# Strict separability of NEVPT2 and the spectator error of a projected Fock operator

### 1. At "two distant fragments"

The Hamiltonian is nonrelativistic, with fixed nuclei, in a finite basis of real orthonormal orbitals:

$$H=\sum_{pq}h_{pq}\hat E_{pq}+\tfrac12\sum_{pqst}(pq|st)\,(\hat E_{pq}\hat E_{st}-\delta_{qs}\hat E_{pt}).$$

Here $\hat E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma}$ are the spin-free generators, $\hat n_p=\hat E_{pp}$, and $(pq|st)$ is the repulsion between the densities $pq$ and $st$. The nuclear repulsion is a constant and is omitted. Orbitals are core ($i,j$), active ($a,b,c,d$) or virtual ($r$); the indices $p,q,s,t$ run over all three sets. Core and virtual orbitals together are called inactive. The complete active space (CAS) is spanned by the determinants with a full core and empty virtual orbitals. The operator $P$ projects on it, and $R=1-P$ projects on the remaining, external determinants.

The first three premises are these.

1. Every orbital belongs to fragment A or to fragment B. The separation is taken to the limit in which all integrals with indices on both fragments vanish, as does the attraction by the other fragment's nuclei. Hence $H=H_A+H_B$.
2. The core, active and virtual sets of AB are the unions of those of the fragments.
3. Each fragment has a normalised singlet CAS eigenstate, $P_AH_A|A\rangle=E_A|A\rangle$ and likewise for B. The reference of AB is the antisymmetrised product $|0\rangle=|A\rangle|B\rangle$.

Antisymmetry brings no signs into what follows. Each term of $H_A$ contains an even number of fermion operators, so it commutes with the operators of B, and it conserves the electron number of A. The states with fixed electron numbers on both fragments therefore form an invariant tensor-product space. On it $P=P_AP_B$, and

$$PH|0\rangle=E|0\rangle,\qquad E=E_A+E_B .$$

### 2. At "strictly separable"

Let $\psi$ be the first-order function and $E^{(2)}$ the second-order energy. A second-order theory is called size consistent here if the first of the following relations holds, and strictly separable if both hold:

$$E^{(2)}(AB)=E^{(2)}(A)+E^{(2)}(B),\qquad |\psi\rangle=|\psi_A\rangle|B\rangle+|A\rangle|\psi_B\rangle. \tag{1}$$

The second relation is the first-order part of the product $(|A\rangle+|\psi_A\rangle+\dots)(|B\rangle+|\psi_B\rangle+\dots)$ of the two perturbation series.

### 3. At "the orbital energies are local"

With the density matrix $\gamma_{pq}=\langle0|\hat E_{pq}|0\rangle$, the Fock matrix is

$$f_{pq}=h_{pq}+\sum_{st}\gamma_{st}\left[(pq|st)-\tfrac12(ps|qt)\right]. \tag{2}$$

An element of $\gamma$ between A and B vanishes, because its generator changes the electron numbers of the fragments. The elements within A are those of $|A\rangle$. By premise 1, $f$ then consists of two blocks, each equal to the Fock matrix of the isolated fragment.

The fourth premise is that the orbitals diagonalise the core, active and virtual blocks of $f$ fragment by fragment, and are the same in AB as in the isolated fragments. For identical fragments this excludes delocalised mixtures of degenerate orbitals. With $\varepsilon_p=f_{pp}$, the Fock operator is defined as

$$F=\sum_p\varepsilon_p\hat n_p=F_A+F_B .$$

Every determinant is an eigenfunction of $F$, and its eigenvalue is the sum of its occupied spin-orbital energies.

### 4. At "the perturbation acts on one fragment at a time"

Define the source of a fragment by $|v_A\rangle=R_AH_A|A\rangle$. Premise 3 gives $H_A|A\rangle=E_A|A\rangle+|v_A\rangle$. Applying $H_A+H_B$ to the product therefore gives

$$|v\rangle\equiv(H-E)|0\rangle=|v_A\rangle|B\rangle+|A\rangle|v_B\rangle. \tag{3}$$

The first term lies in the range of $R_AP_B$ and the second in that of $P_AR_B$. These subspaces are orthogonal, and both are external. In the first term B remains in its reference state and is called the spectator. Equation (3) contains no zeroth-order Hamiltonian, so any failure of (1) has to come from the denominators.

### 5. At "project, so that the reference becomes an eigenfunction"

Both theories can be treated at once. Let $G=G_A+G_B$ be a sum of Hermitian, spin-free operators of the isolated fragments. Each conserves its fragment's electron number and commutes with its fragment's CAS projector. Put $\bar G=\langle0|G|0\rangle=\bar G_A+\bar G_B$ and

$$H_0=P_0GP_0+QGQ,\qquad P_0=|0\rangle\langle0|,\quad Q=1-P_0. \tag{4}$$

Then $H_0|0\rangle=\bar G|0\rangle$, whether or not $|0\rangle$ is an eigenfunction of $G$. In Rayleigh–Schrödinger theory with the perturbation $H-H_0$, the energy through first order is $\langle0|H|0\rangle=E$, which is additive. With $\langle0|\psi\rangle=0$, the next equations are

$$(H_0-\bar G)|\psi\rangle=-|v\rangle,\qquad E^{(2)}=\langle0|H|\psi\rangle=\langle v|\psi\rangle .$$

The external space is invariant under $G$, and $Q$ is the identity on it. There $H_0$ acts as $G$, and the solution within that space is

$$|\psi\rangle=-(G-\bar G)^{-1}|v\rangle,\qquad E^{(2)}=-\langle v|(G-\bar G)^{-1}|v\rangle. \tag{5}$$

This is the uncontracted form, in which the whole external space is available to $\psi$. The fifth premise is that every denominator occurring with a nonzero numerator is positive.

### 6. At "the spectator drops out of the denominator"

To see when it does, diagonalise $G_A$ in the external space of A and $G_B$ in the CAS of B:

$$G_A|\mu\rangle=\lambda_\mu|\mu\rangle,\qquad G_B|k\rangle=\lambda_k|k\rangle .$$

Define

$$v_\mu=\langle\mu|v_A\rangle,\quad D_\mu=\lambda_\mu-\bar G_A,\quad w_k=|\langle k|B\rangle|^2,\quad \xi_k=\lambda_k-\bar G_B .$$

For the isolated fragment, (5) reads $E^{(2)}(A)=-\sum_\mu|v_\mu|^2/D_\mu$. The weights $w_k$ sum to one. Averages over them, written $\langle\cdot\rangle_w$, satisfy

$$\langle\xi\rangle_w=0,\qquad \langle\xi^2\rangle_w=\langle B|G_B^2|B\rangle-\bar G_B^2\equiv\sigma_B^2 .$$

In AB the product $|\mu\rangle|k\rangle$ is an eigenvector of $G-\bar G$ with eigenvalue $D_\mu+\xi_k$. Its overlap with $|v\rangle$ is $v_\mu\langle k|B\rangle$. Since $G$ preserves each of the two subspaces in (3), no cross term appears in (5), and

$$E^{(2)}(AB)=E^{(2)}(A|B)+E^{(2)}(B|A),$$

$$E^{(2)}(A|B)=-\sum_\mu|v_\mu|^2\sum_k\frac{w_k}{D_\mu+\xi_k}. \tag{6}$$

The second contribution follows by exchanging A and B. The mean of the denominators $D_\mu+\xi_k$ is $D_\mu$, which is therefore positive too. Equation (6), however, contains the mean of their reciprocals. The spectator drops out if $\xi_k=0$ for every state of nonzero weight, that is, if $|B\rangle$ is an eigenfunction of $G_B$.

### 7. At "Dyall's Hamiltonian has the reference as an eigenfunction"

Second-order $n$-electron valence state perturbation theory (NEVPT2) takes $G=H_D$, with

$$H_D=C+\sum_i\varepsilon_i\hat n_i+\sum_r\varepsilon_r\hat n_r+\sum_{ab}h^{\rm eff}_{ab}\hat E_{ab}+\tfrac12\sum_{abcd}(ab|cd)(\hat E_{ab}\hat E_{cd}-\delta_{bc}\hat E_{ad}),$$

$$h^{\rm eff}_{ab}=h_{ab}+\sum_i\left[2(ab|ii)-(ai|bi)\right],$$

$$C=2\sum_i(h_{ii}-\varepsilon_i)+\sum_{ij}\left[2(ii|jj)-(ij|ij)\right].$$

Three properties are needed.

**It is additive.** All integrals with indices on both fragments vanish, and the $\varepsilon_p$ are those of the fragments. Every sum splits, including the constant, so $H_D=H_D^A+H_D^B$.

**It conserves each inactive occupation number.** Inactive orbitals enter through number operators alone. Hence $H_D^B$ commutes with $P_B$, and $H_D^A$ with $P_A$.

**It equals $H$ within the CAS.** There $\hat n_i=2$ and $\hat n_r=0$, so the first three terms add up to the energy of the closed-shell core. The last two terms are the Hamiltonian of the active electrons in the field of that core. Thus $P_BH_D^BP_B=P_BH_BP_B$.

The last two properties give

$$H_D^B|B\rangle=P_BH_D^BP_B|B\rangle=P_BH_B|B\rangle=E_B|B\rangle ,$$

and the same holds for A. By the first property $|0\rangle$ is an eigenfunction of $H_D$, so the projectors in (4) change nothing and $H_0=H_D$. For any external function $\phi_A$,

$$(H_D-E)\,|\phi_A\rangle|B\rangle=\big[(H_D^A-E_A)|\phi_A\rangle\big]|B\rangle .$$

Choosing $\phi_A=\psi_A$ makes the right side $-|v_A\rangle|B\rangle$. Adding the corresponding equation for B reproduces the source (3), so $|\psi_A\rangle|B\rangle+|A\rangle|\psi_B\rangle$ solves the first-order equation. Its overlap with (3) is $\langle v_A|\psi_A\rangle+\langle v_B|\psi_B\rangle$. Both relations (1) hold: **uncontracted NEVPT2 is strictly separable.**

### 8. At "the Fock operator is additive too"

Second-order multireference Møller–Plesset theory (MRMP2) is defined here by (4) and (5) with $G=F$. The states $|\mu\rangle$ and $|k\rangle$ are then determinants, and $w_k$ is the squared coefficient of determinant $k$ in $|B\rangle$. Expanding the square shows that

$$\sigma_B^2=\operatorname{var}(F_B)=\tfrac12\sum_{kk'}w_kw_{k'}(\lambda_k-\lambda_{k'})^2 .$$

The variance vanishes for a single determinant. It is positive as soon as the reference contains two determinants with different sums of orbital energies.

To find its effect, use the identity

$$\frac1{D+\xi}=\frac1D-\frac{\xi}{D^2}+\frac{\xi^2}{D^2(D+\xi)},$$

which is verified by multiplying with $D^2(D+\xi)$. In (6), the first term gives the energy of isolated A and the second averages to zero. The error $e(A|B)=E^{(2)}(A|B)-E^{(2)}(A)$ is therefore

$$e(A|B)=-\sum_\mu\frac{|v_\mu|^2}{D_\mu^2}\left\langle\frac{\xi^2}{D_\mu+\xi}\right\rangle_w. \tag{7}$$

By the fifth premise no term of the sum is negative. If $v_A\ne0$ and $\sigma_B^2>0$, then $e(A|B)<0$. The error $e(B|A)$ cannot be positive and so cannot compensate. **MRMP2 then places AB below the sum of its fragments and is not size consistent.** Equation (7) does not contain $v_B$, so a spectator with no second-order energy of its own still changes that of A.

Let $\xi_-$ and $\xi_+$ be the smallest and largest $\xi_k$ of nonzero weight. Replacing $\xi$ in the denominator of (7) by these values gives

$$\sigma_B^2\sum_\mu\frac{|v_\mu|^2}{D_\mu^2(D_\mu+\xi_+)}\le-e(A|B)\le\sigma_B^2\sum_\mu\frac{|v_\mu|^2}{D_\mu^2(D_\mu+\xi_-)} .$$

Inserting the identity once more into (7), with the third moment $\kappa_B=\langle\xi^3\rangle_w$, gives

$$e(A|B)=-\sigma_B^2\sum_\mu\frac{|v_\mu|^2}{D_\mu^3}+\kappa_B\sum_\mu\frac{|v_\mu|^2}{D_\mu^4}-\sum_\mu\frac{|v_\mu|^2}{D_\mu^4}\left\langle\frac{\xi^4}{D_\mu+\xi}\right\rangle_w. \tag{8}$$

If all $\xi_k$ are scaled by a factor $\eta\to0$, the three terms are of order $\eta^2$, $\eta^3$ and $\eta^4$. In this sense the leading error is proportional to $\operatorname{var}(F_B)/D^3$. The expansion parameter is $\xi_k/D_\mu$. Equation (8) carries its remainder and needs no assumption of convergence.

### 9. At "the projectors spoil additivity"

The operator responsible can be written down. Define the fluctuation vector

$$|\chi_B\rangle=(G_B-\bar G_B)|B\rangle,\qquad \langle B|\chi_B\rangle=0,\qquad \langle\chi_B|\chi_B\rangle=\sigma_B^2 .$$

For isolated B, the projection (4) removes from $G_B$ the elements between the reference and its complement:

$$H_0^B=G_B-|\chi_B\rangle\langle B|-|B\rangle\langle\chi_B| .$$

Now consider the range of $R_AP_B$. There $H_0^A$ acts as $G_A$. The projected operator of AB acts as $G_A+G_B$, because every state of this subspace is orthogonal to $|0\rangle$, whatever B does. Subtraction gives, on this subspace,

$$H_0^{AB}-H_0^A-H_0^B=|\chi_B\rangle\langle B|+|B\rangle\langle\chi_B| .$$

Once A is excited, the projector of the whole system no longer removes the coupling between $|B\rangle$ and its fluctuation. That coupling has the magnitude $\sigma_B$. It must act twice to return the spectator to $|B\rangle$, which accounts for the absence of a linear term in (8).

### 10. At "the same holds after strong contraction"

A label $l$ is a pattern of occupation numbers of all inactive orbitals, other than the pattern of the reference. Let $P_l$ be its projector. Strong contraction keeps one function per label, $|v_l\rangle=P_l|v\rangle$, and sets

$$D_l=\frac{\langle v_l|G-\bar G|v_l\rangle}{\langle v_l|v_l\rangle},\qquad |\psi\rangle=-\sum_l\frac{|v_l\rangle}{D_l},\qquad E^{(2)}=-\sum_l\frac{\langle v_l|v_l\rangle}{D_l},$$

where the sums run over the nonzero $v_l$. By (3), a label that departs from the reference pattern on both fragments has $v_l=0$. A label that departs from it on A alone has $|v_l\rangle=|v_l^A\rangle|B\rangle$. Its norm is that of $v_l^A$, and

$$D_l=D_l^A+\langle B|G_B-\bar G_B|B\rangle=D_l^A .$$

Both sums split into a part for A and a part for B. With $G=H_D$, **strongly contracted NEVPT2 is strictly separable.** This step used the vanishing mean of $\xi$ and made no use of its variance, because the average is taken before the reciprocal.

### 11. At "and after partial contraction"

Here $\psi$ is sought in the space $S$ spanned by the functions $R\hat O|0\rangle$, where $\hat O$ is one generator or a product of two. The residual $(G-\bar G)|\psi\rangle+|v\rangle$ is required to be orthogonal to $S$, and $E^{(2)}=\langle v|\psi\rangle$. The matrix of $G-\bar G$ in $S$ is assumed invertible, so the solution is unique. The space $S$ of AB contains operators acting on both fragments, and these need a separate argument.

Try $|\psi_A\rangle|B\rangle+|A\rangle|\psi_B\rangle$, built from the contracted solutions of the fragments. This function lies in $S$. Its residual is

$$|\rho_A\rangle|B\rangle+|\psi_A\rangle|\chi_B\rangle+(A\leftrightarrow B), \tag{9}$$

where $\rho_A$ is the residual of isolated A. The vector $\rho_A$ is external and orthogonal to the contracted space of A.

The overlap of $\hat O|0\rangle$ with the first term of (9) involves $\langle B|\hat O|B\rangle$, which is an operator on A. There are four cases.

- If $\hat O$ changes the electron numbers of the fragments, this operator vanishes.
- If $\hat O$ acts on A alone, it is $\hat O$ itself.
- If $\hat O$ acts on B alone, or has one generator on each fragment, it is a constant or a multiple of one generator of A.
- If $\hat O=\hat E_{pq}\hat E_{st}$ with $p,t$ on A and $q,s$ on B, two electrons are exchanged. For a singlet, $\langle B|a^\dagger_{s\tau}a_{q\sigma}|B\rangle=\tfrac12\delta_{\sigma\tau}\gamma_{sq}$, so the operator is $(\delta_{qs}-\tfrac12\gamma_{sq})\hat E_{pt}$. The reverse order of the two generators differs by a commutator, which consists of single generators.

In each case the operator turns $|A\rangle$ into a CAS function plus a member of the contracted space of A. Both are orthogonal to $\rho_A$. For $G=H_D$ the second term of (9) is absent, since $\chi_B=0$. The trial function is then the solution, and its overlap with (3) is the sum of the fragment energies: **partially contracted NEVPT2 is strictly separable.**

For $G=F$ the second term remains, and its overlap involves $\langle\chi_B|\hat O|B\rangle$. This vanishes when $\hat O$ acts on A alone, because $\langle\chi_B|B\rangle=0$. Since $\chi_B$ is a singlet, the other cases leave at most one generator on A. A contracted Fock theory therefore satisfies (1) if $\psi_A$ is orthogonal to every $\hat E_{pq}|A\rangle$ and the same is true for B. The error (7) thus rests on two conditions: a fluctuating spectator, and a first-order space that contains the products $|\mu\rangle|k\rangle$.

### 12. At "for $N$ units"

Take $N$ identical, mutually distant units. The source (3) now has $N$ mutually orthogonal terms, each with $N-1$ spectators. For NEVPT2, induction on (1) gives $E^{(2)}(N)=NE^{(2)}(1)$ in all three forms.

For MRMP2, the weights of the spectator determinants multiply and their shifts add. The shift in (6) becomes a sum $X$ of $N-1$ independent copies of $\xi$. In $X^2$ and $X^3$, every mixed product contains some copy to the first power and averages to zero. Hence

$$\langle X^2\rangle_w=(N-1)\sigma^2,\qquad \langle X^3\rangle_w=(N-1)\kappa ,$$

where $\sigma^2$ and $\kappa$ belong to one unit. By (7) and (8), the error $e_N=E^{(2)}(N)-NE^{(2)}(1)$ and its leading term at fixed $N$ are

$$e_N=-N\sum_\mu\frac{|v_\mu|^2}{D_\mu^2}\left\langle\frac{X^2}{D_\mu+X}\right\rangle_w,\qquad e_N^{\rm lead}=-N(N-1)\,\sigma^2\sum_\mu\frac{|v_\mu|^2}{D_\mu^3}. \tag{10}$$

The factor $N(N-1)$ counts the ordered pairs of an excited unit and a spectator.

Two consequences follow for $\sigma^2>0$ and a nonzero source. First, apply the identity of comment 8 with $D$ replaced by $D_\mu+X$, and average over one further spectator. While all these denominators are positive, the mean reciprocal increases. The magnitude of the error *per unit* therefore grows with every added unit as long as $N$ stays below the bound $N^*$ of (11).

Second, $\xi_-$ is negative, because the mean of $\xi$ is zero and its variance is not. Let $D_{\min}$ be the smallest $D_\mu$ with $v_\mu\neq0$. The smallest denominator of the chain with a nonzero numerator is $D_{\min}+(N-1)\xi_-$, so the fifth premise holds for

$$N<N^*=1+\frac{D_{\min}}{|\xi_-|}. \tag{11}$$

The NEVPT2 denominators do not depend on $N$.

### 13. At "a chain of distant Li₂ units"

Model each unit by two valence electrons in four orbitals: an active pair $g,u$ of symmetries $\sigma_g,\sigma_u$, and a virtual $\pi$ pair $x,y$. The cores are absorbed into $h$. All integrals are assumed round parameters, so the results are those of the model and not of the real molecule:

- $h_{gg}=0$ as the zero of energy, $h_{uu}=d$ with $d$ = 1.5 eV, and $h_{xx}=h_{yy}=h_\pi$ with $h_\pi$ = 3 eV;
- $(gg|gg)=(uu|uu)=U$ with $U$ = 4 eV;
- $(gg|uu)=(aa|rr)=J$ with $J$ = 3 eV;
- $(gu|gu)=K$ with $K$ = 0.8 eV, and $(ar|ar)=L$ with $L$ = 0.6 eV.

The four orbitals belong to different irreducible representations of $D_{2h}$. Hence $h$ and $f$ are diagonal, and the totally symmetric singlets are the closed shells $g^2,u^2,x^2,y^2$. Two different closed shells $p^2$ and $q^2$ are coupled by $(pq|pq)$.

**Reference.** The CAS matrix in $g^2,u^2$ has the diagonal elements $U$ and $2d+U$ and the off-diagonal element $K$. With $\Omega=\sqrt{d^2+K^2}$, its lower eigenstate is

$$|A\rangle=\sqrt{1-w}\,|g^2\rangle-\sqrt w\,|u^2\rangle,\qquad w=\tfrac12\left(1-\frac d\Omega\right),\qquad E_A=d+U-\Omega .$$

The source and its squared norm are

$$|v_A\rangle=L\left(\sqrt{1-w}-\sqrt w\right)\left(|x^2\rangle+|y^2\rangle\right),\qquad V^2=2L^2\left(1-\frac K\Omega\right).$$

This gives $w$ = 0.0588 and $V^2$ = 0.381 eV². With the occupations $2(1-w)$ and $2w$, (2) yields

$$\varepsilon_g=(1-w)U+w(2J-K),\qquad \varepsilon_u=d+wU+(1-w)(2J-K),\qquad \varepsilon_\pi=h_\pi+2J-L .$$

**NEVPT2.** In $x^2$ and $y^2$ the active orbitals are empty, so both are eigenfunctions of $H_D$ with eigenvalue $2\varepsilon_\pi$. The three forms of the theory coincide and give

$$E^{(2)}(N)=-\frac{NV^2}{D_D},\qquad D_D=2\varepsilon_\pi-E_A ,$$

with $D_D$ = 13 eV.

**MRMP2.** The Fock eigenvalues of $u^2$ and $g^2$ differ by $\Delta=2(\varepsilon_u-\varepsilon_g)$, which is 5.12 eV. The shift $\xi$ equals $-w\Delta$ with weight $1-w$ and $(1-w)\Delta$ with weight $w$. Therefore

$$\sigma^2=w(1-w)\Delta^2,\qquad D=2\varepsilon_\pi-2\varepsilon_g-w\Delta ,$$

with $\sigma^2$ = 1.45 eV² and $D$ = 8.36 eV. If $m$ of the $N-1$ spectators are in $u^2$, the total shift is $[m-(N-1)w]\Delta$ and its weight is binomial. Equation (6) becomes

$$E^{(2)}(N)=-NV^2\sum_{m=0}^{N-1}\binom{N-1}{m}\frac{w^m(1-w)^{N-1-m}}{D+[m-(N-1)w]\Delta}. \tag{12}$$

The leading error is $e_N^{\rm lead}=-N(N-1)V^2\sigma^2/D^3$. For two units, bringing the terms of (12) over a common denominator gives

$$e_2=-\frac{2V^2\sigma^2}{D\,(D-w\Delta)\,[D+(1-w)\Delta]} .$$

All energies in the table are in meV. The NEVPT2 error is zero in every row.

| $N$ | NEVPT2 $E^{(2)}$ | MRMP2 $E^{(2)}$ | MRMP2 error $e_N$ | $e_N^{\rm lead}$ | $e_N/e_N^{\rm lead}$ |
|---|---|---|---|---|---|
| 1 | -29.3 | -45.6 | 0 | 0 | – |
| 2 | -58.6 | -92.5 | −1.25 | −1.89 | 0.658 |
| 4 | -117.3 | -190.3 | −7.90 | −11.4 | 0.696 |
| 8 | -234.6 | -406.7 | −41.8 | −53.0 | 0.789 |
| 16 | -469.1 | -984.5 | -254.8 | -227.2 | 1.12 |
| 24 | -703.7 | -2347.7 | -1253.1 | -522.6 | 2.40 |

The error is 1.37 % of the additive value $NE^{(2)}(1)$ for two units and 34.9 % for sixteen. The last column follows the two corrections in (8), for which the model has $\Delta/D$ = 0.612. The third moment $\kappa=w(1-w)(1-2w)\Delta^3$ is positive and reduces the magnitude of the error; this term prevails at $N=2$, 4 and 8. The remainder has the opposite sign and prevails at $N=16$ and 24.

The smallest denominator in (12), $D-(N-1)w\Delta$, belongs to one unit in $x^2$ or $y^2$ with all spectators in $g^2$. At $N=24$ it has fallen to 1.43 eV. Equation (11) gives $N^*$ = 28.8, so all denominators in (12) are positive up to 28 units. The NEVPT2 denominator is 13 eV at every chain length.

The second-order energy per unit, $E^{(2)}(N)/N$, is plotted against $N$ for the model parameters above, with the tabulated MRMP2 values as points on a smooth interpolation of (12). NEVPT2 stays at -29.3 meV, whereas MRMP2 falls from -45.6 meV for an isolated unit to -97.8 meV at $N=24$. Keeping only the leading error gives a straight line, which lies slightly below the full result for short chains but misses its steep descent as the smallest denominator shrinks.

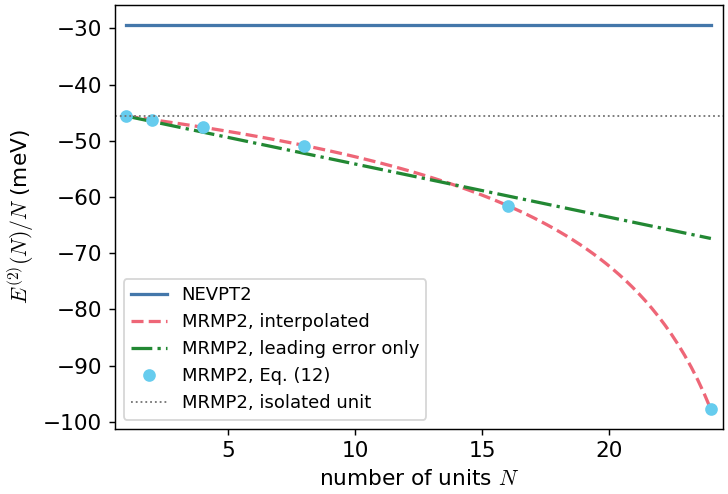

